# Effective subthreshold threshold of twelve mismatched nanowires

## Problem

A model transistor has $N$ = 12 parallel n-channel InGaAs nanowires with common gate, source and drain. At fixed drain voltage, wire $i$ carries the subthreshold current

$$I_i=I_0\,e^{(V_G-V_i)/v},\qquad v=\frac{nk_BT}{q}.$$

**Premises**

- $I_0$ and $n$ are the same for all wires.
- The thresholds $V_i$ are independent and Gaussian, with mean $V_0$ and standard deviation $s$.
- The exponential law holds for every wire at the gate voltages considered.

**Data**

- temperature $T$ = 300 K
- threshold spread $s$ = 20 mV
- assumed slope factor $n$ = 1.1
- assumed mean wire threshold $V_0$ = 250 mV

**Convention.** The effective threshold $V_\text{eff}$ is the common threshold that $N$ identical wires would need to carry the same total current:

$$\sum_i I_i=N I_0\,e^{(V_G-V_\text{eff})/v}.$$

**Find**

1. the mean of $V_\text{eff}$ over many transistors, through order $1/N$;
2. its standard deviation, from the variance at order $1/N$;
3. the ratio of the mean total current to that of a matched stack with all $V_i=V_0$;
4. the accuracy of the expansion at this $N$.

## Solution

### Separate the fixed shift from the fluctuation

Inserting $I_i$ into the definition cancels $I_0$ and $V_G$:

$$V_\text{eff}=-v\ln\left(\frac1N\sum_i e^{-V_i/v}\right).$$

Let $r=s/v$ and $V_i=V_0+sz_i$, with $z_i$ standard normal. The Gaussian integral gives $\langle e^{-rz}\rangle=e^{r^2/2}$. Define

$$X_i=e^{-rz_i-r^2/2},\qquad Y=\frac1N\sum_i X_i.$$

Then $\langle X_i\rangle=1$, and since $\langle e^{-2rz}\rangle=e^{2r^2}$,

$$c\equiv\operatorname{Var}X_i=e^{2r^2-r^2}-1=e^{s^2/v^2}-1.$$

The threshold splits without approximation:

$$V_\text{eff}=V_0-\frac{s^2}{2v}-v\ln Y.$$

### Expand in $1/N$

Put $Y=1+\delta$, at fixed $r$. Independence gives

$$\langle\delta\rangle=0,\quad \langle\delta^2\rangle=\frac cN,\quad \langle\delta^3\rangle=O(N^{-2}),\quad \langle\delta^4\rangle=O(N^{-2}).$$

For $\delta\ge-1/2$, Taylor's theorem gives

$$\ln(1+\delta)=\delta-\frac{\delta^2}{2}+\frac{\delta^3}{3}+O(\delta^4),\qquad \ln^2(1+\delta)=\delta^2-\delta^3+O(\delta^4).$$

The remaining event, $Y<1/2$, has exponentially small probability in $N$ by the Chernoff bound. There, Jensen's inequality gives $0>\ln Y\ge N^{-1}\sum_i\ln X_i$. The lower bound has finite moments, so by Cauchy–Schwarz this event contributes exponentially little. Hence

$$\langle\ln Y\rangle=-\frac{c}{2N}+O(N^{-2}),\qquad \operatorname{Var}\ln Y=\frac cN+O(N^{-2}).$$

The results are

$$\boxed{\langle V_\text{eff}\rangle\simeq V_0-\frac{s^2}{2v}+\frac{v}{2N}\left(e^{s^2/v^2}-1\right)}$$

$$\boxed{\operatorname{Var}V_\text{eff}\simeq\frac{v^2}{N}\left(e^{s^2/v^2}-1\right)}$$

### Part 1: mean

- $v$ = 1.1 × 25.85 mV = 28.44 mV
- $s^2/v^2$ = (20 mV)² / (28.44 mV)² = 0.4946
- $c$ = 0.6399
- fixed shift: $-s^2/(2v)$ = −(20 mV)² / (2 × 28.44 mV) = −7.03 mV
- finite-$N$ term: $vc/(2N)$ = (28.44 mV × 0.6399) / (2 × 12) = 0.758 mV

The sum is

**$\langle V_\text{eff}\rangle$ ≈ 243.7 mV.**

It lies below $V_0$: low-threshold wires gain more current than equally displaced high-threshold wires lose.

### Part 2: standard deviation

$\sigma_\text{eff}=v\sqrt{c/N}$ = 28.44 mV × √(0.6399 / 12), so

**$\sigma_\text{eff}$ ≈ 6.57 mV.**

The arithmetic mean of the wire thresholds has standard deviation $s/\sqrt N$ = 5.77 mV. The value of $\sigma_\text{eff}$ is larger because $e^{x}-1>x$ for $x=s^2/v^2>0$.

The leading-order $\sigma_\text{eff}$ is compared with the standard deviation $s/\sqrt N$ of the arithmetic mean as the wire spread $s$ varies, with $N$ = 12, $T$ = 300 K and $n$ = 1.1 held fixed. The two nearly coincide at small $s$; as $s$ grows, $\sigma_\text{eff}$ rises increasingly above the straight line.

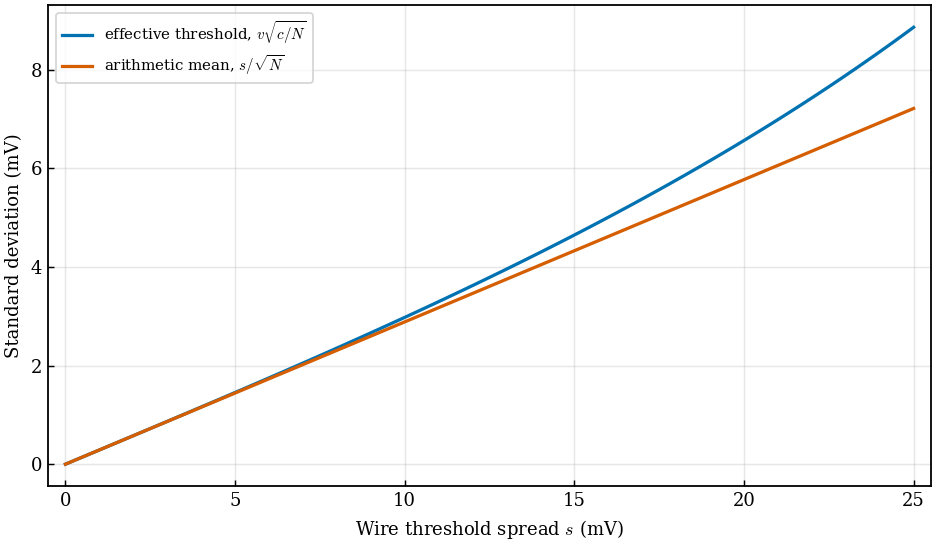

### Part 3: mean current

The total current is proportional to $e^{-V_\text{eff}/v}=e^{-V_0/v+r^2/2}\,Y$, and $\langle Y\rangle=1$. Therefore

$$\frac{\langle I_\text{tot}\rangle}{I_\text{matched}}=e^{s^2/(2v^2)}$$

for every $N$. Here the ratio is **1.28**.

### Part 4: check without the $1/N$ expansion

Let $y=\ln Y$ and $g(u)=e^{-e^u}$. The density $p(u)=-g'(u)=e^{u-e^u}$ has unit area and mean $-\gamma$, where $\gamma$ is Euler's constant. Integration by parts, followed by the shift $x=u+y$ in the first term, gives

$$\int_{-\infty}^{\infty}[g(u)-g(u+y)]\,du=y,$$

$$\int_{-\infty}^{\infty}2u\,[g(u+y)-g(u)]\,du=\int_{-\infty}^{\infty}[(x-y)^2-x^2]\,p(x)\,dx=y^2+2\gamma y.$$

Average over the wires. The absolute integrals are bounded by a quadratic in $|y|$, whose mean is finite, so averaging and integration may be exchanged. Since $g(u+y)=e^{-e^uY}$, independence gives

$$S(u)\equiv\langle e^{-e^uY}\rangle=\left[\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\exp\left(-\frac{e^u}{N}e^{-rz-r^2/2}\right)dz\right]^N.$$

Thus

$$m\equiv\langle\ln Y\rangle=\int_{-\infty}^{\infty}[g(u)-S(u)]\,du,$$

$$\operatorname{Var}\ln Y=\int_{-\infty}^{\infty}2u\,[S(u)-g(u)]\,du-2\gamma m-m^2.$$

Numerical integration, divided by the leading terms, gives:

| $N$ | $\langle\ln Y\rangle\,/\,[-c/(2N)]$ | $\operatorname{Var}\ln Y\,/\,(c/N)$ |
|---|---|---|
| 12 | 0.959 | 0.953 |
| 200 | 0.997 | 0.996 |

Both ratios are closer to one at the larger $N$. For the 12-wire transistor the integrals give

- $\langle V_\text{eff}\rangle$ = 243.69 mV, against 243.73 mV from the expansion;
- $\sigma_\text{eff}$ = 6.41 mV, against 6.57 mV from the expansion.

The means differ by less than 0.1 mV and the standard deviations by less than 0.5 mV.